\section*{Problem}

A dopant enters the half-space $x>0$, initially free of it, through a surface held at the concentration $C_s$ from $t=0$ on. Its diffusivity is $D=D_sC/C_s$. Show by two independent methods that the profile ends at a finite depth $x_f$, and find that depth. In each method express $D_s$ through the intrinsic diffusivity $D_i$ and the intrinsic carrier concentration $n_i$, for an acceptor that moves by means of one singly charged defect with full field enhancement. Evaluate the result for a model of zinc in gallium arsenide, and state what each route assumes.

\section*{Premises and notation}

The model stands for zinc in gallium arsenide in a range of concentration where an effective linear law is fitted. The linear law, its continuation down to $C=0$ and the defect mechanism below are premises of the model. The temperature $T$ is uniform and constant, and the surface does not move. The flux $J$ is counted positive in the direction of increasing $x$, and the dopant is conserved:
\begin{equation}\label{eq:cons}
\frac{\partial C}{\partial t}+\frac{\partial J}{\partial x}=0,\qquad J=-D(C)\frac{\partial C}{\partial x},
\end{equation}
with $C(0,t)=C_s$, $C(x,0)=0$ for $x>0$, and no flux at infinite depth. We write $u=C/C_s$.

The acceptor is fully ionised and has the charge $-q$, where $q>0$. Holes and electrons, of concentrations $p$ and $n$, are in equilibrium and obey Boltzmann statistics. The crystal is locally neutral, and the defects are taken to be too dilute to enter the charge balance. Then
\begin{equation}\label{eq:neutral}
p-n=C,\qquad pn=n_i^2,\qquad \frac{dp}{dC}=\frac{p}{p+n},
\end{equation}
where the third relation follows by differentiating the first two.

The defect that carries the dopant is $X^+$, formed from the neutral defect $X^0$ by capture of a hole. The concentration of $X^0$ is taken to be uniform and at its equilibrium value. The law of mass action then gives
\begin{equation}\label{eq:defect}
[X^+]=[X^+]_i\,\frac{p}{n_i},
\end{equation}
where the index $i$ marks intrinsic material. Full field enhancement means the limit $n_i/C_s\to0$, taken at fixed $D_iC_s/n_i$.

\section*{Route A: drift in the field, and a power series at the front}

\subsection*{A1. The flux law}

Let the acceptor have a field-free diffusivity $D^*$ proportional to the concentration of its defect. By \eqref{eq:defect}, $D^*=D_ip/n_i$. Measure the electrostatic potential $\psi$ from its value in intrinsic material, so that $p=n_i\exp(-q\psi/k_BT)$. With the Einstein relation between mobility and $D^*$, diffusion and drift of an ion of charge $-q$ add up to
\begin{equation}\label{eq:drift}
J=-D^*\left(\frac{\partial C}{\partial x}-\frac{qC}{k_BT}\frac{\partial\psi}{\partial x}\right)
=-D^*\left(\frac{\partial C}{\partial x}+\frac{C}{p}\frac{\partial p}{\partial x}\right).
\end{equation}
Inserting $dp/dC$ from \eqref{eq:neutral} gives the diffusivity of \eqref{eq:cons}:
\begin{equation}\label{eq:full}
D=D_i\frac{p}{n_i}\left(1+\frac{C}{p+n}\right)
=\frac{2D_iC}{n_i}+\frac{2D_in^2}{n_i(p+n)}.
\end{equation}
The bracket is the field enhancement factor, which rises from 1 at $C=0$ towards 2. The second form follows by writing the bracket as $2p/(p+n)$ and using $p^2=C(p+n)+n^2$.

Since $n\le n_i$ and $p+n\ge2n_i$, the last term of \eqref{eq:full} is at most $D_i$. Its ratio to $2D_iC_s/n_i$ is therefore at most $n_i/(2C_s)$ at every concentration, and in the limit of full enhancement
\begin{equation}\label{eq:linear}
D=D_s\frac{C}{C_s},\qquad D_s=\frac{2D_iC_s}{n_i}.
\end{equation}

\subsection*{A2. Reduction to an equation without a parameter}

With \eqref{eq:linear}, the conservation law and its initial and boundary conditions are unchanged when $x$ is multiplied by $\lambda$ and $t$ by $\lambda^2$. We seek a solution with the same invariance, $u=u(\eta)$ with $\eta=x/\sqrt{D_st}$. Because $\partial\eta/\partial t=-\eta/(2t)$, equation \eqref{eq:cons} becomes
\begin{equation}\label{eq:sim}
\frac{d}{d\eta}\left(u\frac{du}{d\eta}\right)+\frac{\eta}{2}\frac{du}{d\eta}=0,\qquad u(0)=1.
\end{equation}

We construct a solution that reaches zero at some finite $\eta_f$ and vanishes beyond it. Put
\begin{equation}\label{eq:scale}
s=1-\frac{\eta}{\eta_f},\qquad u=\eta_f^2\,g(s),
\end{equation}
so that $s=0$ is the front and $s=1$ the surface. Both terms of \eqref{eq:sim} acquire the factor $\eta_f^2$, which cancels and leaves
\begin{equation}\label{eq:g}
(g^2)''=(1-s)\,g',\qquad g(0)=0.
\end{equation}
The unknown $\eta_f$ has disappeared from the differential equation. It is recovered afterwards from the surface condition:
\begin{equation}\label{eq:etaf}
\eta_f=\frac{1}{\sqrt{g(1)}}.
\end{equation}

\subsection*{A3. The series}

Insert $g=\sum_{m\ge1}a_ms^m$ into \eqref{eq:g} and compare the coefficients of $s^{m-1}$:
\begin{equation}\label{eq:compare}
m(m+1)\sum_{j=1}^{m}a_ja_{m+1-j}=m\,a_m-(m-1)\,a_{m-1}.
\end{equation}
For $m=1$ this reads $2a_1^2=a_1$. The root $a_1=0$ makes all further coefficients vanish, so we take $a_1=1/2$. For $m\ge2$ the terms $j=1$ and $j=m$ of the sum together equal $a_m$, and solving for $a_m$ gives
\begin{equation}\label{eq:rec}
a_m=-\frac{m-1}{m^2}\,a_{m-1}-\frac{m+1}{m}\sum_{j=2}^{m-1}a_ja_{m+1-j}.
\end{equation}
The sum is empty for $m=2$. The next four coefficients are
\begin{equation}\label{eq:coef}
\begin{aligned}
a_2&=-\tfrac14a_1=-\tfrac18,\\
a_3&=-\tfrac29a_2-\tfrac43a_2^2=\tfrac1{144},\\
a_4&=-\tfrac3{16}a_3-\tfrac52a_2a_3=8.681 \times 10^{-4},\\
a_5&=-\tfrac4{25}a_4-\tfrac65\left(2a_2a_4+a_3^2\right)=6.366 \times 10^{-5}.
\end{aligned}
\end{equation}
Keeping two, three, four and five terms in \eqref{eq:etaf} gives in turn $1.63299$, $1.61808$, $1.61624$ and $1.61611$. The sum of the first five coefficients is $g_5=0.382876$.

\subsection*{A4. Convergence and remainder}

Define
\begin{equation}\label{eq:sums}
S=\sum_{m=2}^{5}|a_m|,\qquad
V=\sum_{\substack{2\le j,k\le5\\ j+k\ge7}}|a_ja_k|,\qquad
R_M=\sum_{m=6}^{M}|a_m|,
\end{equation}
with $R_5=0$. The coefficients above give $S=0.1329$ and $V=2.972 \times 10^{-5}$.

For $m\ge6$ the two prefactors in \eqref{eq:rec} are at most $5/36$ and $7/6$ in magnitude. Take absolute values in \eqref{eq:rec} and add the inequalities from $m=6$ to $M+1$. Each product $a_ja_k$ that occurs has $j+k\ge7$ and both indices between 2 and $M$. Products with both indices at most 5 contribute at most $V$, those with one index above 5 at most $2SR_M$, and those with both above 5 at most $R_M^2$. Hence
\begin{equation}\label{eq:tail}
R_{M+1}\le\Phi(R_M),\qquad
\Phi(R)=\frac5{36}\left(|a_5|+R\right)+\frac76\left(V+2SR+R^2\right).
\end{equation}
The function $\Phi$ increases for $R\ge0$, and $\Phi(10^{-4})=8.84 \times 10^{-5}$ is less than $10^{-4}$. By induction $R_M\le10^{-4}$ for all $M$. The series thus converges absolutely on $0\le s\le1$, and $g(1)$ differs from $g_5$ by at most $10^{-4}$.

The same estimate gives $g\ge s\,(1/2-S-10^{-4})>0$ for $0<s\le1$. One integration of \eqref{eq:g} from the front gives
\begin{equation}\label{eq:first}
2gg'=(1-s)\,g+\int_0^s g(\sigma)\,d\sigma,
\end{equation}
so $g'>0$ and the concentration falls strictly from the surface to the front. The flux is proportional to $gg'$ and vanishes at $s=0$. Both $C$ and $J$ are therefore continuous when the profile is continued by $C=0$, and \eqref{eq:cons} is satisfied across the front with no source or sink there.

\subsection*{A5. Result of route A}

Inserting $g_5\pm10^{-4}$ into \eqref{eq:etaf} gives
\begin{equation}\label{eq:boundA}
1.61590\le\eta_f\le1.61632.
\end{equation}
Both limits round to the same four figures. With \eqref{eq:linear},
\begin{equation}\label{eq:resA}
x_f=1.616\,\sqrt{D_st}=2.29\,\sqrt{\frac{D_iC_st}{n_i}},
\end{equation}
where the second coefficient is $\sqrt2\,\eta_f$. The profile is $C=C_s\eta_f^2\,g(1-x/x_f)$ for $x\le x_f$. Since $a_1\ne0$, it meets zero with a finite slope.

The profile steepens with depth and ends abruptly at $\eta_f=1.616$, whereas the profile $u=\mathrm{erfc}(\eta/2)$ for a constant diffusivity $D_s$, drawn for comparison, trails off in a tail without an end. The curve for the linear law is the series with five terms, plotted as $u=C/C_s$ against $\eta=x/\sqrt{D_st}$. In these variables both curves hold for every $C_s$, $D_s$ and $t$.

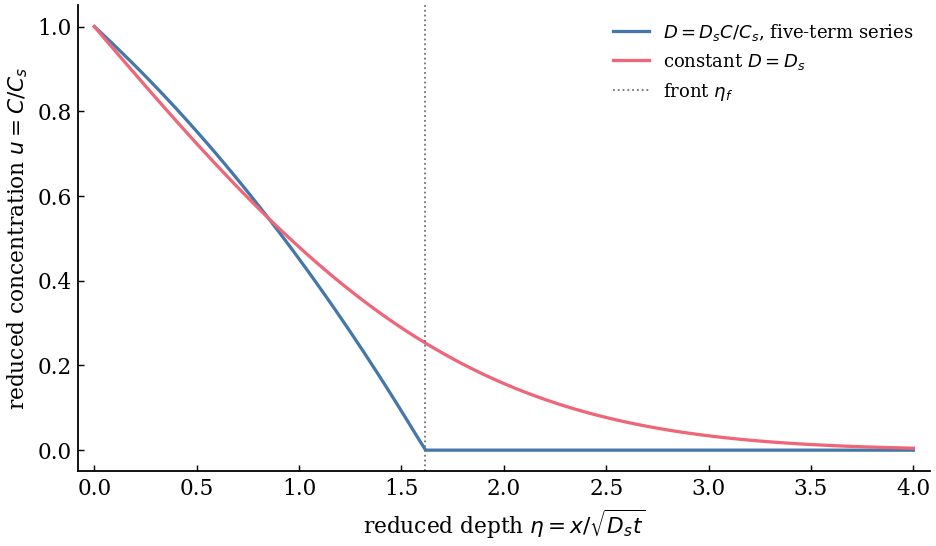

\section*{Route B: neutral pairs, and bounds on the flux}

\subsection*{B1. The flux law}

Let the isolated acceptor $A^-$ be immobile, and let it move while bound in a pair, $A^-+X^+\rightleftharpoons(AX)^0$. The reaction is in local equilibrium with the constant $K$. The pairs are taken to be so dilute that their share of the dopant concentration is left out. By mass action and \eqref{eq:defect}, their concentration is
\begin{equation}\label{eq:pair}
C_P=KC\,[X^+]=K[X^+]_i\,\frac{pC}{n_i}.
\end{equation}
A neutral pair has no drift term. With a constant pair diffusivity $D_P$, Fick's law gives
\begin{equation}\label{eq:pairflux}
J=-D_P\frac{\partial C_P}{\partial x}=-\frac{D_i}{n_i}\frac{\partial(pC)}{\partial x},\qquad D_i=D_PK[X^+]_i.
\end{equation}
The constant $D_i$ is the intrinsic diffusivity, because $p=n_i$ reduces the flux to $-D_i\,\partial C/\partial x$. In the limit of full enhancement \eqref{eq:neutral} gives $p/C_s\to u$, so $pC$ is replaced by $C^2$ and
\begin{equation}\label{eq:linearB}
J=-\frac{2D_iC}{n_i}\frac{\partial C}{\partial x},\qquad D_s=\frac{2D_iC_s}{n_i}.
\end{equation}
In this route the factor 2 is the exponent of the pair concentration, $C_P\propto C^2$.

\subsection*{B2. Depth as a function of concentration}

Suppose that the profile falls strictly wherever $C>0$. Let $L(C,t)$ be the depth at which the concentration $C$ is found, for $0<C\le C_s$. Its limit as $C\to0$ may be finite or infinite; this is to be decided. With subscripts on $L$ and $J$ for partial derivatives, the chain rule gives $\partial C/\partial t=-L_t/L_C$ and $\partial J/\partial x=J_C/L_C$. The conservation law \eqref{eq:cons} turns into
\begin{equation}\label{eq:hodo}
L_t=J_C,\qquad J=-\frac{D}{L_C}.
\end{equation}

Separate the variables by $L=b(t)\,y(u)$. For the linear law,
\begin{equation}\label{eq:sep}
J=\frac{D_sC_s}{b}\,F(u),\qquad F=-\frac{u}{y'},\qquad b\,\frac{db}{dt}\,y=D_sF'.
\end{equation}
The last equation requires $b\,db/dt$ to be constant. A constant factor can be moved between $b$ and $y$, so we choose this constant to be $D_s/2$. The initially empty solid has $b(0)=0$, and hence $b=\sqrt{D_st}$ and $y=2F'$. Eliminating $y$ gives a boundary value problem for the reduced flux:
\begin{equation}\label{eq:F}
-\frac{2FF''}{u}=1,\qquad F(0)=0,\qquad F'(1)=0.
\end{equation}
The first boundary condition says that the flux vanishes with the concentration. The second says that $C_s$ is found at zero depth.

The flux $F$ is positive for $u>0$, so $F''<0$ and $F$ is concave. The slope $F'$ therefore has a limit at $u=0$, finite or infinite, and the reduced depth at which the profile ends is
\begin{equation}\label{eq:yf}
y_f=\lim_{u\to0}2F'(u)=\lim_{u\to0}\frac{2F(u)}{u}.
\end{equation}

\subsection*{B3. A comparison theorem}

Let a trial function $G$ be continuous on $0\le u\le1$, positive and twice continuously differentiable for $u>0$, with $G(0)=0$ and $G'(1)=0$. Define
\begin{equation}\label{eq:rho}
\rho(u)=-\frac{2GG''}{u}.
\end{equation}
We show that $\rho\ge1$ on the whole interval implies $G\ge F$.

If this were false, $F-G$ would have a positive maximum at some $u_*$ with $0<u_*\le1$. Its first derivative would vanish there, either because the maximum is interior or by the boundary conditions at $u=1$. Since $F>G$ at $u_*$, its second derivative would be
\begin{equation}\label{eq:max}
(F-G)''=\frac{u_*}{2}\left(\frac{\rho}{G}-\frac1F\right)>0.
\end{equation}
Then $F-G$ would be larger just to the left of $u_*$, which contradicts the maximum. The same argument applied to $G-F$ shows that $\rho\le1$ implies $G\le F$.

Multiplying $G$ by a constant multiplies $\rho$ by the square of that constant. If $0<\rho_-\le\rho\le\rho_+$, the theorem therefore applies to $G/\sqrt{\rho_+}$ and to $G/\sqrt{\rho_-}$. Together with \eqref{eq:yf} it gives
\begin{equation}\label{eq:sandwich}
\frac{G}{\sqrt{\rho_+}}\le F\le\frac{G}{\sqrt{\rho_-}},\qquad
\frac{2G'(0)}{\sqrt{\rho_+}}\le y_f\le\frac{2G'(0)}{\sqrt{\rho_-}}.
\end{equation}

\subsection*{B4. The depth is finite}

Take $G=u-u^2/2$. Then $G'(0)=1$ and $\rho=2-u$, which lies between 1 and 2. From \eqref{eq:sandwich},
\begin{equation}\label{eq:crude}
\sqrt2\le y_f\le2.
\end{equation}
The upper bound proves that the profile ends at a finite depth.

\subsection*{B5. The coefficient}

The bounds close in as $\rho$ approaches a constant. Take $-G''=\sum_{m=0}^{5}h_mu^m$ with $h_0=1$. Two integrations with the boundary conditions give
\begin{equation}\label{eq:trial}
\frac{G}{u}=\kappa-\sum_{m=0}^{5}\frac{h_mu^{m+1}}{(m+1)(m+2)},\qquad
\kappa=G'(0)=\sum_{m=0}^{5}\frac{h_m}{m+1}.
\end{equation}
We use the assumed trial coefficients
\begin{equation}\label{eq:hm}
h_1=0.392,\quad h_2=0.1,\quad h_3=0.458,\quad h_4=-0.487,\quad h_5=0.358.
\end{equation}
Their choice affects the width of the bounds and leaves their validity untouched. Here $-G''>0$ on the interval, because the one negative coefficient is smaller in magnitude than $h_0$. Thus $G$ rises from zero and is admissible, with $\kappa=1.3061$.

The function $\rho=2(G/u)(-G'')$ is a polynomial of degree 11. With $u=(1+\cos\theta)/2$ it becomes a finite cosine sum:
\begin{equation}\label{eq:cos}
\rho=r_0+\sum_{m=1}^{11}r_m\cos m\theta,\qquad
r_0=\frac1\pi\int_0^\pi\rho\,d\theta,\qquad
r_m=\frac2\pi\int_0^\pi\rho\cos m\theta\,d\theta.
\end{equation}
No cosine exceeds 1 in magnitude, so we may take $\rho_\pm=r_0\pm\Delta$ with $\Delta=\sum_{m=1}^{11}|r_m|$. The integrals give $r_0=2.61252$ and $\Delta=5.47 \times 10^{-4}$, and \eqref{eq:sandwich} becomes
\begin{equation}\label{eq:boundB}
1.61596\le y_f\le1.61630.
\end{equation}
Both limits round to the same four figures. With $x_f=y_f\sqrt{D_st}$ and \eqref{eq:linearB}, the result of route B is
\begin{equation}\label{eq:resB}
x_f=1.616\,\sqrt{D_st}=2.29\,\sqrt{\frac{D_iC_st}{n_i}},
\end{equation}
in agreement with \eqref{eq:resA}.

\section*{Cross-check and numerical example}

The dose $Q$ is the area under the profile. Route A gives it as $\int C\,dx$ and route B as $\int L\,dC$:
\begin{equation}\label{eq:dose}
\frac{Q}{C_s\sqrt{D_st}}=\eta_f^3\sum_{m\ge1}\frac{a_m}{m+1}=2F(1).
\end{equation}
Five terms of the series give $0.8875$. This lies between the limits $0.8874$ and $0.8876$ that \eqref{eq:sandwich} sets on $2F(1)$.

For the model of zinc in gallium arsenide take the assumed parameters $D_i=10^{-14}\ \mathrm{cm^2/s}$ and $n_i=10^{17}\ \mathrm{cm^{-3}}$. Let the surface be held at $C_s=10^{19}\ \mathrm{cm^{-3}}$ for $t=30\ \mathrm{min}$. Then
\begin{equation}\label{eq:numbers}
D_s=2.0 \times 10^{-12}\ \mathrm{cm^2/s},\qquad
\sqrt{D_st}=0.600\ \mu\mathrm{m},\qquad
x_f=0.970\ \mu\mathrm{m}.
\end{equation}
The dose is $Q=5.32 \times 10^{14}\ \mathrm{cm^{-2}}$. The term dropped from \eqref{eq:full} is at most $0.50$ per cent of $D_s$. Omitting the drift term from \eqref{eq:drift} would halve $D_s$ and reduce the depth by the factor $\sqrt2$, to $0.686\ \mu\mathrm{m}$. These values belong to the model with its assumed parameters.

\section*{What each route assumes}

\subsection*{Both routes}

Both use a half-space that is initially free of dopant, a fixed surface concentration, a constant temperature, conservation of the dopant, and the law $D=D_sC/C_s$ on the whole range from $0$ to $C_s$. These premises suffice for the first form of the result, in terms of $D_s$, which therefore holds for a fitted $D_s$ whatever mechanism lies behind it.

The second form, in terms of $D_i$ and $n_i$, needs in addition full ionisation, local neutrality, Boltzmann statistics, a single defect of charge opposite to that of the dopant, a uniform equilibrium concentration of the neutral defect, and the limit $n_i/C_s\to0$.

The sharp front rests on the premise that $D$ vanishes at $C=0$. For a general positive $D(C)$, the separation in B2 gives $F=-(D/D_s)/y'$ and again $y=2F'$, so $F$ is still concave. If $y_f$ is finite, concavity gives $F\le uy_f/2$, and therefore
\begin{equation}\label{eq:criterion}
y_f=\int_0^1\frac{D}{D_sF}\,du\ \ge\ \frac{2}{y_f}\int_0^1\frac{D}{D_s}\,\frac{du}{u}.
\end{equation}
For the linear law this repeats the lower bound in \eqref{eq:crude}. For the full law \eqref{eq:full}, $D(0)=D_i$, the last integral diverges, and no finite $y_f$ is possible. The depth $x_f$ is thus the end of the profile of the limiting law \eqref{eq:linear}.

\subsection*{Route A}

The physical premises are that the dopant moves as an ion of charge $-q$, that its field-free diffusivity is proportional to $[X^+]$, and that its mobility obeys the Einstein relation. The factor 2 arises because the drift flux equals the diffusion flux in the limit of full enhancement.

The mathematical premises are a profile that depends on $x/\sqrt t$ and a front at which it has a power series. The convergence proof in A4 justifies them by constructing such a solution. Route A thus proves existence and supplies the profile, but it does not exclude a second solution with an infinite tail.

\subsection*{Route B}

The physical premises are an immobile isolated acceptor and dilute neutral pairs in local equilibrium, with a constant diffusivity. Neither the potential nor the Einstein relation is used. Expanding the derivative in \eqref{eq:pairflux} reproduces \eqref{eq:drift}, so the two pictures give the same flux at every concentration, and a profile cannot distinguish them.

The mathematical premise is that a strictly falling solution of separated form exists, with a flux that vanishes as $C\to0$. Neither a front nor a power series is presupposed, and the finite depth is a conclusion. The comparison theorem also proves uniqueness in this class: a second solution of \eqref{eq:F} is a trial function with $\rho=1$, and \eqref{eq:sandwich} forces it to equal $F$.

The solution constructed in route A falls strictly, has the separated form and has no flux at its front, so it supplies the existence that route B presupposes. Route B supplies the uniqueness that route A leaves open. The two routes therefore describe the same profile, and $\eta_f=y_f$.